# Copper permeation through a barrier with sparse pinholes

## Premises and conventions

I want the steady copper flux through a dielectric liner that is separated from the copper by a barrier with small holes in it. I treat the liner as a flat slab, $0<z<t$, unbounded sideways. The barrier meets the liner in the plane $z=0$, and the copper lies behind it. Lateral position is the two-dimensional vector $\boldsymbol\rho$, and an italic letter denotes the length of the corresponding bold vector.

The concentration $c(\boldsymbol\rho,z)$ counts dissolved copper atoms per volume of liner. A *flux* is a number of atoms per area and time, positive toward increasing $z$. A *current* is a number of atoms per time.

My premises are these.

1. **Transport.** Copper moves in the liner by Fick's law with a constant, isotropic diffusivity $D$. There is no drift, reaction or trapping, and the state is steady. Conservation of atoms then gives $\nabla^2c=0$.
2. **Barrier.** No copper crosses the barrier outside the pinholes, so $\partial c/\partial z=0$ on the covered part of the plane $z=0$.
3. **Pinholes.** Each hole is a circle of radius $r$. Copper fills it up to the plane $z=0$ and is in equilibrium with the liner there. Thus $c=C$ on each hole, where $C$ is the solubility of copper in the liner, and the thickness of the barrier does not enter.
4. **Sink.** The outer face removes all copper that reaches it: $c=0$ at $z=t$.
5. **Arrangement.** The holes form a square lattice of spacing $s>2r$, so their number per area is $n=1/s^2$.
6. **Scales.** The lengths are ordered as $r\ll s\ll t$.

I look for the continuous solution that has the period of the lattice and a finite integral of $|\nabla c|^2$ over one cell. I hold premise 6 back until step 7, so that I can see what it discards.

The flux entering the liner, the current through one hole and the mean flux are

$$
j(\boldsymbol\rho)=-D\,\frac{\partial c}{\partial z}\bigg|_{z=0},\qquad I=\int_{\rm hole}j\,d^2\rho,\qquad J=nI .
$$

The quantity I am after is $J$.

## Step 1. The lateral average and the sign of the flux

Let $\bar c(z)$ be the average of $c$ over one lattice cell at depth $z$. The lateral derivatives in Laplace's equation average to zero by periodicity, which leaves $\bar c''=0$. The slope of $\bar c$ is $-J/D$ by Fick's law, and $\bar c(t)=0$ by premise 4. Hence

$$
\bar c(z)=\frac{J}{D}\,(t-z). \tag{1}
$$

The mean concentration just under the barrier is therefore $Jt/D$, while the concentration on the holes is $C$. I describe the difference by a length $\ell$, defined through $C-\bar c(0)=J\ell/D$. With (1) this definition reads

$$
J=\frac{DC}{t+\ell}. \tag{2}
$$

The perforated barrier acts as an extra thickness $\ell$ of liner, and the problem is to find $\ell$.

I shall also need the sign of $j$. By the maximum principle, a nonconstant harmonic function takes its extreme values on the boundary. By Hopf's lemma it cannot take them on the covered part of the plane, where its normal derivative vanishes. The extremes are thus the values on the holes and on the sink, and $0\le c\le C$. Since $c$ has its maximum on the holes, it cannot increase on going from a hole into the liner. So $j\ge0$ at every point of a hole.

## Step 2. One hole on a half-space

I first solve an auxiliary problem: a single hole above a liner that fills $z>0$. I seek a harmonic function $u$ that equals 1 on the hole, has zero normal derivative on the rest of the plane, and vanishes at infinity.

Oblate spheroidal coordinates separate the two parts of the plane. They are defined by

$$
\rho=r\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=r\xi\eta,\qquad \xi\ge0,\quad 0\le\eta\le1 .
$$

The hole is the surface $\xi=0$, and the covered plane is $\eta=0$. For an axially symmetric function Laplace's equation becomes

$$
\frac{\partial}{\partial\xi}\left[(1+\xi^2)\frac{\partial u}{\partial\xi}\right]+\frac{\partial}{\partial\eta}\left[(1-\eta^2)\frac{\partial u}{\partial\eta}\right]=0 .
$$

The prescribed values do not depend on $\eta$, so I try a function of $\xi$. Then $(1+\xi^2)\,du/d\xi$ is constant, and the conditions $u=1$ at $\xi=0$ and $u\to0$ as $\xi\to\infty$ fix

$$
u=1-\frac{2}{\pi}\arctan\xi .
$$

The surfaces of constant $\xi$ obey $\rho^2/(1+\xi^2)+z^2/\xi^2=r^2$. Outside the hole this makes $\xi$ a smooth even function of $z$, so $\partial u/\partial z=0$ on the covered plane, as required.

On the hole, $\partial\rho/\partial\xi=0$ and $\partial z/\partial\xi=r\eta=\sqrt{r^2-\rho^2}$. With $du/d\xi=-2/\pi$ at $\xi=0$, I get

$$
-\frac{\partial u}{\partial z}\bigg|_{z=0}=\frac{2}{\pi\sqrt{r^2-\rho^2}}=4r\,w(\rho),\qquad w(\rho)\equiv\frac{1}{2\pi r\sqrt{r^2-\rho^2}} .
$$

The weight $w$ is positive and normalised, because

$$
\int_{\rm hole}w\,d^2\rho=\frac1r\int_0^r\frac{\rho\,d\rho}{\sqrt{r^2-\rho^2}}=1 .
$$

If the concentration far from the hole is $c_\infty$, the solution is $c=c_\infty+(C-c_\infty)u$, and the isolated hole carries the current

$$
I_{\rm iso}=4Dr\,(C-c_\infty). \tag{3}
$$

I need this solution in one more form. A unit current entering at a point of a reflecting plane spreads over hemispheres of area $2\pi R^2$, so it raises the concentration at distance $R$ by $1/(2\pi DR)$. The function $u$ is the superposition of such point sources with the flux $4Dr\,w$. Evaluating that superposition on the hole, where $u=1$, gives

$$
\int_{\rm hole}\frac{w(\rho)\,d^2\rho}{2\pi|\boldsymbol\rho-\boldsymbol\rho'|}=\frac{1}{4r}\qquad\text{for }\rho'\le r. \tag{4}
$$

## Step 3. The response of the slab to a periodic flux

I return to the array. The lattice vectors are $\mathbf L=s(p,q)$ and the reciprocal vectors are $\mathbf G=(2\pi/s)(p,q)$, with integers $p$ and $q$. I write $m=\sqrt{p^2+q^2}$, and a prime on a sum omits $p=q=0$.

By premise 2 the entering flux vanishes outside the holes, so its Fourier series is

$$
j(\boldsymbol\rho)=\sum_{\mathbf G}j_{\mathbf G}\,e^{i\mathbf G\cdot\boldsymbol\rho},\qquad j_{\mathbf G}=n\int_{\rm hole}j(\boldsymbol\rho')\,e^{-i\mathbf G\cdot\boldsymbol\rho'}\,d^2\rho' ,
$$

and the coefficient at $\mathbf G=0$ is $J$.

For $\mathbf G\ne0$, Laplace's equation requires the Fourier amplitude of $c$ to obey $c_{\mathbf G}''=G^2c_{\mathbf G}$. The solution that vanishes at the sink is proportional to $\sinh G(t-z)$, and the condition $-Dc_{\mathbf G}'(0)=j_{\mathbf G}$ fixes its size. Adding the mean (1), I have

$$
c(\boldsymbol\rho,z)=\frac JD(t-z)+\frac1D\sum_{\mathbf G}{}'\,j_{\mathbf G}\,\frac{\sinh G(t-z)}{G\cosh Gt}\,e^{i\mathbf G\cdot\boldsymbol\rho}. \tag{5}
$$

Setting $z=0$ and inserting the integral for $j_{\mathbf G}$ turns this into

$$
D\,c(\boldsymbol\rho,0)=\int_{\rm hole}j(\boldsymbol\rho')\,g(\boldsymbol\rho-\boldsymbol\rho')\,d^2\rho', \tag{6}
$$

with the kernel

$$
g(\mathbf x)=nt+n\sum_{\mathbf G}{}'\,\frac{\tanh Gt}{G}\,e^{i\mathbf G\cdot\mathbf x}.
$$

I read this series in the sense of distributions. The next step identifies the function that it represents.

## Step 4. Separating the hole from its surroundings

To use (4), I must extract the point-source term $1/(2\pi x)$ from $g$. I first write $\tanh Gt=1-(1-\tanh Gt)$ and collect the second part in

$$
f(\mathbf x)=n\sum_{\mathbf G}{}'\,\frac{1-\tanh Gt}{G}\,e^{i\mathbf G\cdot\mathbf x}. \tag{7}
$$

The remaining series has coefficients $1/G$, and I treat it by Ewald's splitting. For any positive inverse length $\kappa$, let

$$
\psi(x)=\frac{\operatorname{erfc}\kappa x}{2\pi x}=\pi^{-3/2}\int_\kappa^\infty e^{-v^2x^2}\,dv .
$$

The two-dimensional Fourier transform of $e^{-v^2x^2}$ is $(\pi/v^2)\,e^{-G^2/4v^2}$. Substituting $y=G/2v$ in the integral over $v$ gives

$$
\int\psi\,e^{-i\mathbf G\cdot\mathbf x}\,d^2x=\frac{2}{G\sqrt\pi}\int_0^{G/2\kappa}e^{-y^2}dy=\frac{\operatorname{erf}(G/2\kappa)}{G},
$$

which tends to $1/(\kappa\sqrt\pi)$ as $G\to0$. Poisson's summation formula then states that

$$
\sum_{\mathbf L}\psi(|\mathbf x-\mathbf L|)=\frac{n}{\kappa\sqrt\pi}+n\sum_{\mathbf G}{}'\,\frac{\operatorname{erf}(G/2\kappa)}{G}\,e^{i\mathbf G\cdot\mathbf x}.
$$

I now put $1=\operatorname{erf}+\operatorname{erfc}$ into each coefficient $1/G$ and replace the erf series by means of this formula. The term $\mathbf L=0$ is $1/(2\pi x)-\operatorname{erf}(\kappa x)/(2\pi x)$, and it contains the singularity I was looking for. The kernel becomes

$$
g(\mathbf x)=\frac{1}{2\pi x}+nt+h(\mathbf x)-f(\mathbf x), \tag{8}
$$

where

$$
h(\mathbf x)=-\frac{\operatorname{erf}\kappa x}{2\pi x}-\frac{n}{\kappa\sqrt\pi}+\sum_{\mathbf L}{}'\,\psi(|\mathbf x-\mathbf L|)+n\sum_{\mathbf G}{}'\,\frac{\operatorname{erfc}(G/2\kappa)}{G}\,e^{i\mathbf G\cdot\mathbf x}. \tag{9}
$$

The function $h$ is smooth for $x<s$. It is independent of $\kappa$, because no other term in (8) contains $\kappa$.

To evaluate it at the origin I choose $\kappa=\sqrt\pi/s$. The first term of (9) tends to $-\kappa/\pi^{3/2}=-1/(\pi s)$, and the second is also $-1/(\pi s)$. The two sums become equal, each with the terms $\operatorname{erfc}(\sqrt\pi\,m)/(2\pi sm)$. Therefore

$$
h(0)=-\frac{\beta}{s},\qquad \beta=\frac1\pi\left[2-\sum_{p,q}{}'\,\frac{\operatorname{erfc}(\sqrt\pi\,m)}{m}\right]. \tag{10}
$$

Carrying out the sum gives $\beta$ = 0.6207.

## Step 5. Imposing the concentration on the hole

Premise 3 says that the left side of (6) equals $DC$ at every point of the hole. This is an integral equation for $j$. I can obtain the total current from it without finding $j$ itself.

I multiply (6) by $w(\rho)$ and integrate over the hole. The left side stays $DC$, since $w$ is normalised. On the right I insert (8) and integrate over $\boldsymbol\rho$ first. By (4), the term $1/(2\pi x)$ gives $1/(4r)$ for every source point $\boldsymbol\rho'$, so its contribution is $I/(4r)$ whatever the shape of $j$. The constant term contributes $ntI$. Thus

$$
DC=I\left[\frac{1}{4r}+nt+\langle h-f\rangle\right],
$$

where the angle brackets denote the average

$$
\langle F\rangle=\frac1I\int_{\rm hole}\int_{\rm hole}w(\rho)\,j(\boldsymbol\rho')\,F(\boldsymbol\rho-\boldsymbol\rho')\,d^2\rho\,d^2\rho' .
$$

Dividing by $J=nI$ and comparing with (2), I find $\ell=1/(4nr)+\langle h-f\rangle/n$. By (10), $h(0)/n=-\beta s$. Separating this value gives

$$
\ell=\frac{1}{4nr}-\beta s+\delta,\qquad \delta=s^2\,\langle h-h(0)\rangle-s^2\,\langle f\rangle. \tag{11}
$$

This relation follows from premises 1 to 5.

## Step 6. Bounding the remainder

The weight in the average integrates to one, and it is nonnegative because $w>0$ and $j\ge0$. Two points of one hole are at most $2r$ apart. Hence $|\langle F\rangle|$ cannot exceed the largest value of $|F(\mathbf x)|$ for $x\le2r$. I apply this to the two parts of $\delta$.

**The variation of $h$ across the hole.** I form $h(\mathbf x)-h(0)$ from (9) and let $\kappa\to0$. The constant cancels, and the first term and the reciprocal sum tend to zero. In the direct sum I pair $\mathbf L$ with $-\mathbf L$. Each pair is a second difference of $\psi$, which falls off as $L^{-3}$ uniformly in $\kappa$, so I may take the limit term by term:

$$
h(\mathbf x)-h(0)=\frac{1}{2\pi}\sum_{\mathbf L}{}'\left[\frac{1}{2|\mathbf L-\mathbf x|}+\frac{1}{2|\mathbf L+\mathbf x|}-\frac1L\right].
$$

I expand the inverse distances in Legendre polynomials of the angle $\theta$ between $\mathbf x$ and $\mathbf L$. The odd orders cancel within a pair, and the order zero cancels against $1/L$. The bracket is then the sum of $x^lP_l(\cos\theta)/L^{l+1}$ over $l=2,4,6,\dots$

Since $|P_l|\le1$ and $L\ge s$, a geometric series bounds the bracket by $x^2/[L^3(1-x^2/s^2)]$. Summing over the lattice and putting $x=2r$, I obtain

$$
s^2\,|\langle h-h(0)\rangle|\le\Delta_r\equiv\frac{2S}{\pi}\,\frac{r^2s}{s^2-4r^2},\qquad S=\sum_{p,q}{}'\,\frac{1}{m^3}. \tag{12}
$$

This lattice sum has the value $S$ = 9.03.

**The term from the finite thickness.** In (7) I use $1-\tanh Gt\le2e^{-2Gt}$ and $G=2\pi m/s$. This gives

$$
s^2|f|\le\frac s\pi\sum_{p,q}{}'\,\frac{e^{-4\pi mt/s}}{m}.
$$

I group the points into square shells, $\max(|p|,|q|)=k$. Shell $k$ holds $8k$ points, each with $m\ge k$, so it contributes at most $8e^{-4\pi kt/s}$ to the sum. Adding the shells as a geometric series gives

$$
s^2\,|\langle f\rangle|\le\Delta_t\equiv\frac{8s}{\pi}\,\frac{1}{e^{4\pi t/s}-1}. \tag{13}
$$

Equations (2) and (11) to (13) combine into

$$
J=\frac{DC}{t+\dfrac{1}{4nr}-\beta s+\delta},\qquad |\delta|\le\Delta_r+\Delta_t. \tag{14}
$$

## Step 7. The result for sparse holes

Now I use premise 6. The ratio $\Delta_r/s$ is of order $(r/s)^2$, and $\Delta_t/s$ falls exponentially with $t/s$. Both vanish in the limit of that premise, so $\delta$ is small beside $\beta s$.

The term $\beta s$ is in turn small beside each of the other two terms in the denominator of (14). Its ratio to $1/(4nr)=s^2/(4r)$ is $4\beta r/s$, which is small because $r\ll s$. Its ratio to $t$ is $\beta s/t$, which is small because $s\ll t$. Dropping $\beta s$ and $\delta$, I arrive at

$$
\boxed{\,J\simeq J_*=\frac{DC}{t+\dfrac{1}{4nr}}\,} \tag{15}
$$

under premises 1 to 6.

Equation (15) can be rearranged to $J_*/n=4Dr\,(C-J_*t/D)$. Comparison with (1) and (3) shows its meaning. Each hole carries the current of an isolated hole whose distant concentration is the mean concentration $\bar c(0)$ built up by all the holes together. Per unit area, the spreading resistance $1/(4nrD)$ and the slab resistance $t/D$ add in series.

The error of (15) follows from (14). With $\Lambda=t+1/(4nr)$,

$$
\frac{J-J_*}{J}=\frac{\beta s-\delta}{\Lambda}. \tag{16}
$$

So (15) underestimates the flux whenever $\Delta_r+\Delta_t<\beta s$. The inequality of the arithmetic and geometric means gives $\Lambda\ge s\sqrt{t/r}$. The leading part of the error, $\beta s/\Lambda$, is therefore at most $\beta\sqrt{r/t}$, whatever the spacing.

## Consequences

**Transmission.** Without a barrier, $c=C$ on the whole plane $z=0$ and the flux is $DC/t$. I define the transmission as the ratio of the flux to this value. From (15) it is

$$
T_*=\frac{t}{\Lambda}=\frac{4nrt}{1+4nrt}. \tag{17}
$$

The geometry enters through the single group $4nrt$. For $4nrt\ll1$ the holes limit the flux, and $J_*\to4nrDC$ is independent of the liner thickness. For $4nrt\gg1$ the liner limits it, and $J_*$ approaches the flux with no barrier.

The transmission is one half at $4nrt=1$, that is, at the spacing

$$
s_{1/2}=2\sqrt{rt}. \tag{18}
$$

For $r\ll t$ this spacing satisfies premise 6, so the crossover lies inside the range of the derivation.

**Open area.** The holes occupy the fraction $\phi=n\pi r^2$ of the barrier. In terms of it, $1/(4nr)=\pi r/(4\phi)$. At a fixed open fraction, many small holes therefore pass more copper than a few large ones. Equation (17) also gives

$$
\frac{T_*}{\phi}=\frac{1}{\phi+\pi r/(4t)}. \tag{19}
$$

Both terms in this denominator are small by premise 6, so the transmission is much larger than the open fraction.

**Evenness at the sink.** Differentiating (5) at $z=t$ shows that each Fourier component of the flux arrives reduced by the factor $1/\cosh Gt\le2e^{-Gt}$. Because $j\ge0$, every coefficient obeys $|j_{\mathbf G}|\le J$. Counting by square shells as before, the local flux into the sink differs from $J$ by a fraction of at most

$$
\sum_{k=1}^\infty16\,k\,Y^k=\frac{16\,Y}{(1-Y)^2},\qquad Y=e^{-2\pi t/s}. \tag{20}
$$

For $s\ll t$ the copper thus leaves the liner evenly, although it enters through separate holes.

## Numerical illustration: TiN over oxide

I take a TiN barrier with pinholes of radius $r$ = 2 nm, spaced $s$ = 30 nm apart, over an oxide liner of thickness $t$ = 200 nm. I assume that the stack obeys premises 1 to 5: the TiN is impermeable between copper-filled holes on a square lattice, and the oxide ends in a perfect sink. The numbers belong to this model. I give the flux relative to that through the bare oxide, so $D$ and $C$ cancel.

The hole density is $n$ = 1.11 × 10¹¹ cm⁻², and the open fraction is 1.40 %. The barrier adds the length $1/(4nr)$ = 112.5 nm, which is less than the thickness of the oxide. The total is $\Lambda$ = 312.5 nm, and (17) gives

$T_*$ = 0.640.

By (19) this is 45.8 times the open fraction. Equation (18) puts the spacing for half transmission at 40 nm, wider than the spacing chosen here. By (20), the flux into the sink is uniform to within a fraction 1.0 × 10⁻¹⁷ of its mean.

To see what premise 6 has cost, I evaluate the dropped terms. The lattice term is $\beta s$ = 18.6 nm. The bounds on the remainder are $\Delta_r$ = 0.78 nm and $\Delta_t$ = 3.2 × 10⁻³⁵ nm, which together are less than a tenth of $\beta s$. By (16), the sparse-hole formula therefore lies below the full flux, and the leading part of the shortfall is 6.0 %, within the bound $\beta\sqrt{r/t}$ = 6.2 %.

Keeping the lattice term gives $\ell$ = 93.9 nm and a transmission of 0.681. With the remainder at its two limits, (14) confines the transmission of the model to the interval from 0.6788 to 0.6824. A barrier that covers 98.6 % of the oxide thus lowers the steady copper flux by 32 %.

The spacing $s$ is varied in the figure, which shows the transmission with and without the lattice term, together with the open fraction, at fixed $r$ = 2 nm and $t$ = 200 nm. The liner limits the flux at small spacings and the holes limit it at large ones, with the crossover at $s_{1/2}$ = 40 nm, and the transmission stays far above $\phi$ throughout. The sparse-hole result $T_*$ lies below the curve that keeps $\beta s$, and its relative shortfall is largest at $s_{1/2}$, where it reaches $\beta\sqrt{r/t}$ = 6.2 %.

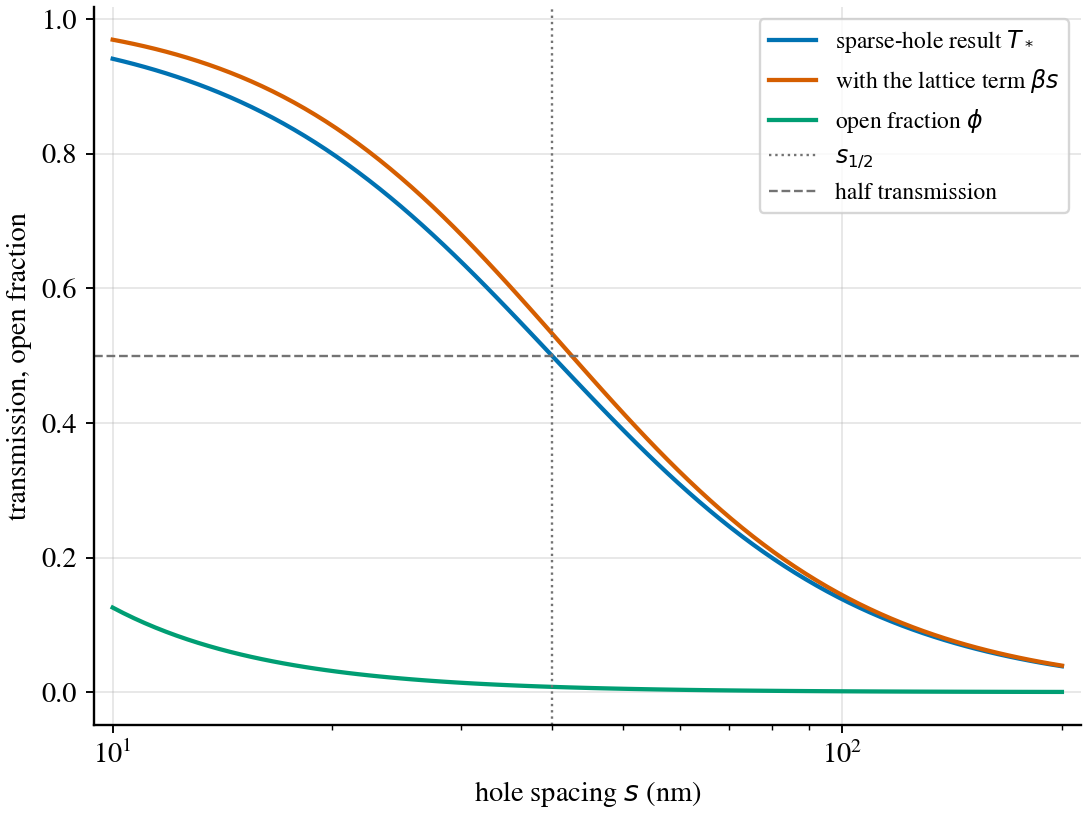

